\section{Strain slopes and apparent bowing of InGaN grown coherently on InN}

The gap of a coherently strained alloy is a curve in composition whose slope and curvature differ from those of the relaxed alloy. This page infers the relaxed bowing and the strain response from gap readings on both kinds of layer, and carries the reading errors through to every inferred parameter.

\subsection{Conventions and premises}

The alloy is $\mathrm{In}_{1-x}\mathrm{Ga}_x\mathrm{N}$, with $A=\mathrm{InN}$, $B=\mathrm{GaN}$ and $x$ the gallium fraction. The model rests on four premises.
\begin{itemize}
\item The relaxed gap is $E_{\mathrm{rel}}(x)=E_A+cx+bx^2$. The bowing parameter is the coefficient $b$ of $x^2$.
\item The relaxed in-plane lattice constant is linear in $x$: $a(x)=a_A(1+dx)$, with $d=(a_B-a_A)/a_A$.
\item Growth is along the $c$ axis. A coherent layer has the in-plane lattice constant $a_A$ and is free of stress along the growth direction.
\item The gap is linear in the in-plane strain $\varepsilon$, with slope $s(x)=s_A+x\,\Delta s$, where $\Delta s=s_B-s_A$. This slope includes the effect of the out-of-plane strain that accompanies $\varepsilon$.
\end{itemize}
Strain is counted from the relaxed alloy, and tension is positive.

\subsection{The data}

The readings below are made for this exercise, in the form that absorption edges corrected for band filling and internal fields would give. They are rounded to the last digit shown. The pure InN layer has zero strain, so its reading belongs to both series.

\begin{center}
\begin{tabular}{lll}
$x$ & relaxed gap (eV) & coherent gap (eV) \\
\hline
0 & $E_A=0.684$ & the same reading \\
$0.10$ & $R_1=0.831$ & $C_1=0.773$ \\
$0.15$ & not measured & $C_3=0.826$ \\
$0.20$ & $R_2=1.006$ & $C_2=0.882$ \\
\end{tabular}
\end{center}

Each gap reading has an independent standard error $\sigma=1$ meV, which includes the rounding. The lattice data, also made for the exercise, give $a_B/a_A=0.900$ with standard error $\sigma_d=0.001$, hence $d=-0.100$. Compositions are taken as free of error.

\textbf{Task.} Find $c$, $b$, $s_A$ and $s_B$ with their standard errors. Then find the linear and quadratic coefficients of the coherent gap at $x=0$. Keep $C_3$ aside as a check.

\subsection{Forward model}

The layer is stretched or compressed from $a(x)$ to $a_A$, so
\begin{equation}
\varepsilon(x)=\frac{a_A-a(x)}{a(x)}=-\frac{dx}{1+dx}=-dx+d^2x^2-\dots ,\qquad |dx|<1 .
\end{equation}
Here $d<0$, so a layer with $x>0$ is under tension. Its gap is
\begin{equation}
E_{\mathrm{coh}}(x)=E_A+cx+bx^2-\frac{dx}{1+dx}\,(s_A+x\,\Delta s).
\end{equation}
Collecting powers of $x$ gives $E_{\mathrm{coh}}=E_A+Lx+Qx^2+O(x^3)$ with
\begin{equation}
L=c-d\,s_A,\qquad Q=b-d\,(s_B-s_A)+d^2s_A .
\end{equation}
The term $-d\,\Delta s$ comes from the change of strain slope with composition. The term $d^2s_A$ comes from the curvature of the strain itself. Since the $x^2$ coefficient of $\varepsilon$ is $d^2$, the expression for $Q$ has no further terms in $d$. The coefficient $Q$ is the apparent bowing.

\subsection{Inversion}

Write $h=0.10$ for the composition step. The relaxed readings at $0$, $h$ and $2h$ fix the relaxed parabola:
\begin{equation}
c=\frac{-3E_A+4R_1-R_2}{2h},\qquad b=\frac{E_A-2R_1+R_2}{2h^2}.
\end{equation}
The differences $D_1=C_1-R_1$ and $D_2=C_2-R_2$ contain the strain term alone. Multiplying each by $(1+dx)/x$ makes it linear in $x$:
\begin{equation}
\frac{(1+dx)\,D(x)}{x}=-d\,s_A-d\,\Delta s\,x .
\end{equation}
Two compositions determine this line. Its intercept and slope give
\begin{equation}
s_A=-\frac{4(1+dh)D_1-(1+2dh)D_2}{2hd},
\end{equation}
\begin{equation}
\Delta s=-\frac{(1+2dh)D_2-2(1+dh)D_1}{2h^2d}.
\end{equation}
Their sum is the slope at the GaN end:
\begin{equation}
s_B=\frac{2(1-2h)(1+dh)D_1-(1-h)(1+2dh)D_2}{2h^2d}.
\end{equation}
This value extrapolates the straight line $s(x)$ to $x=1$ and depends on that premise.

Inserting $s_A$ and $\Delta s$ into $Q$ makes the strain terms combine into one product. With
\begin{equation}
K=(1+dh)(1+2dh),\qquad W=D_2-2D_1,
\end{equation}
the result is
\begin{equation}
Q-b=\frac{KW}{2h^2}.
\end{equation}

The readings give $D_1=-58$ meV and $D_2=-124$ meV. From these follow $s_A=-5.41$ eV and $\Delta s=-3.34$ eV. The negative $s_A$ means that tension lowers the gap of InN in this data set.

\subsection{How the gap errors carry through}

At fixed $d$ every inferred parameter is a linear combination $\sum_i k_i y_i$ of the five independent readings $y_i$ used in the inversion. Its standard error is therefore $\sigma(\sum_i k_i^2)^{1/2}$. For the relaxed parabola,
\begin{equation}
\sigma_c=\frac{\sigma}{2h}\sqrt{3^2+4^2+1},\qquad \sigma_b=\frac{\sqrt6\,\sigma}{2h^2}.
\end{equation}
Each $D_i$ contains two readings with opposite signs, so its variance is $2\sigma^2$. The gap contributions to the errors of the strain slopes are
\begin{equation}
\sigma_{s_A}=\frac{\sigma}{2h|d|}\sqrt{2\left[4^2(1+dh)^2+(1+2dh)^2\right]},
\end{equation}
\begin{equation}
\sigma_{\Delta s}=\frac{\sigma}{2h^2|d|}\sqrt{2\left[4(1+dh)^2+(1+2dh)^2\right]},
\end{equation}
\begin{equation}
\sigma_{s_B}=\frac{\sigma}{2h^2|d|}\sqrt{2\left[4(1-2h)^2(1+dh)^2+(1-h)^2(1+2dh)^2\right]}.
\end{equation}
The errors of $s_A$ and $\Delta s$ are correlated: $D_1$ enters the two with opposite signs, and so does $D_2$. Their covariance is thus negative. Adding their variances as if they were independent would overstate the error of $s_B$.

For the coherent coefficients, the same readings occur in both the relaxed part and the strain part, so they must be collected before squaring:
\begin{equation}
L=\frac{-3E_A-4dhR_1+2dhR_2+4(1+dh)C_1-(1+2dh)C_2}{2h},
\end{equation}
\begin{equation}
Q=\frac{E_A+(1-K)(R_2-2R_1)+K(C_2-2C_1)}{2h^2}.
\end{equation}
Hence
\begin{equation}
\sigma_L=\frac{\sigma}{2h}\sqrt{3^2+(4dh)^2+(2dh)^2+4^2(1+dh)^2+(1+2dh)^2},
\end{equation}
\begin{equation}
\sigma_Q=\frac{\sigma}{2h^2}\sqrt{1+(2^2+1)\left[(1-K)^2+K^2\right]}.
\end{equation}
With $K=0.9702$, the weight of the relaxed readings $R_1$ and $R_2$ in $Q$ is small compared with that of $C_1$ and $C_2$.

\subsection{How the mismatch error carries through}

To first order in the error of $d$, a parameter $\theta$ receives the contribution $|\partial\theta/\partial d|\,\sigma_d$. The derivatives at fixed gap readings are
\begin{equation}
\frac{\partial s_A}{\partial d}=\frac{4D_1-D_2}{2hd^2},\qquad
\frac{\partial\Delta s}{\partial d}=\frac{W}{2h^2d^2},
\end{equation}
\begin{equation}
\frac{\partial L}{\partial d}=-W,\qquad
\frac{\partial Q}{\partial d}=\frac{(3h+4dh^2)\,W}{2h^2}.
\end{equation}
The derivative of $s_B$ is the sum of the first two. The contributions are $0.054$ eV for $s_A$ and $0.040$ eV for $\Delta s$, but $0.0080$ meV for $L$ and $0.12$ meV for $Q$. The strain slopes carry a factor $1/d$, which cancels in the leading terms of $L$ and $Q$.

The lattice reading is independent of the gap readings, so the two contributions add in quadrature.

\subsection{Results}

\begin{center}
\begin{tabular}{lll}
parameter & value (eV) & total standard error (eV) \\
\hline
$c$ & $1.330$ & $0.025$ \\
$b$ & $1.40$ & $0.12$ \\
$s_A$ & $-5.41$ & $0.29$ \\
$\Delta s$ & $-3.34$ & $1.56$ \\
$s_B$ & $-8.75$ & $1.29$ \\
$L$ & $0.789$ & $0.025$ \\
$Q$ & $1.01$ & $0.12$ \\
\end{tabular}
\end{center}

These are parameters of the exercise's data set, not compiled properties of InN or GaN.

The shift from relaxed to apparent bowing is $Q-b=-0.39$ eV. The reading $E_A$ cancels in this difference, and the gap errors give
\begin{equation}
\sigma_{Q-b}=\frac{K\sigma}{2h^2}\sqrt{2\,(2^2+1)}.
\end{equation}
Its value is $0.15$ eV, so the shift exceeds twice its gap error. Taking the coherent curvature for the relaxed one would give a bowing parameter that is too small by the magnitude of this shift.

\subsection{Check with the reading kept aside}

At $x=3h/2$ the inferred parameters predict
\begin{equation}
C_3^{\mathrm{pred}}=\frac{-E_A+6R_1+3R_2}{8}+\frac34\,uD_1+\frac38\,vD_2,
\end{equation}
\begin{equation}
u=\frac{1+dh}{1+3dh/2},\qquad v=\frac{1+2dh}{1+3dh/2}.
\end{equation}
The residual $C_3-C_3^{\mathrm{pred}}$ is $0.98$ meV. Its standard error from the gap readings, including that of $C_3$, is
\begin{equation}
\sigma\sqrt{1+\left(\frac18\right)^2+\left(\frac34\right)^2\left[(1-u)^2+u^2\right]+\left(\frac38\right)^2\left[(1-v)^2+v^2\right]},
\end{equation}
which equals $1.31$ meV. The residual is smaller than this error, so the reading is consistent with the inferred model.

How far does coherent growth on InN lower the gap as the gallium fraction rises? The curves show $E_{\mathrm{rel}}(x)$ and $E_{\mathrm{coh}}(x)$ with the inferred $c$, $b$, $s_A$ and $\Delta s$ at fixed $E_A=0.684$ eV and $d=-0.100$, together with the gap readings. The coherent curve drops steadily further below the relaxed one, by 124 meV at $x=0.20$, and $C_3$ falls close to the coherent curve although it was not used to infer the parameters.

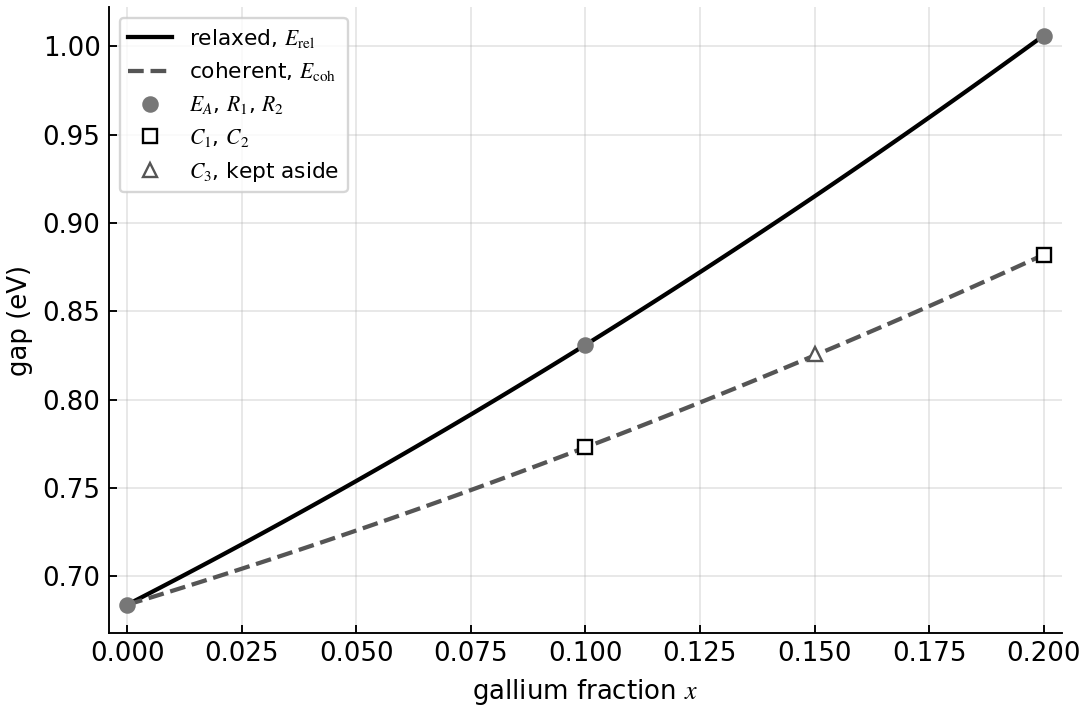

\subsection{Reading precision needed for the strain slopes}

A parabola drawn through the coherent readings at $0$, $h$ and $2h$ has the quadratic coefficient
\begin{equation}
Q_{\mathrm{par}}=\frac{E_A-2C_1+C_2}{2h^2}=Q+\frac{(1-K)W}{2h^2}.
\end{equation}
The last term is the effect of the cubic and higher terms of $E_{\mathrm{coh}}$. Here it is $-0.012$ eV, smaller than $\sigma_Q$. The coherent series alone therefore yields the apparent bowing within its error, while separating $b$ from the strain terms takes the relaxed series as well.

The slope difference $\Delta s$ sets the stricter demand. At the same compositions, its gap error is proportional to $\sigma$. Reducing that contribution to $0.5$ eV requires gap readings with a standard error of $0.32$ meV.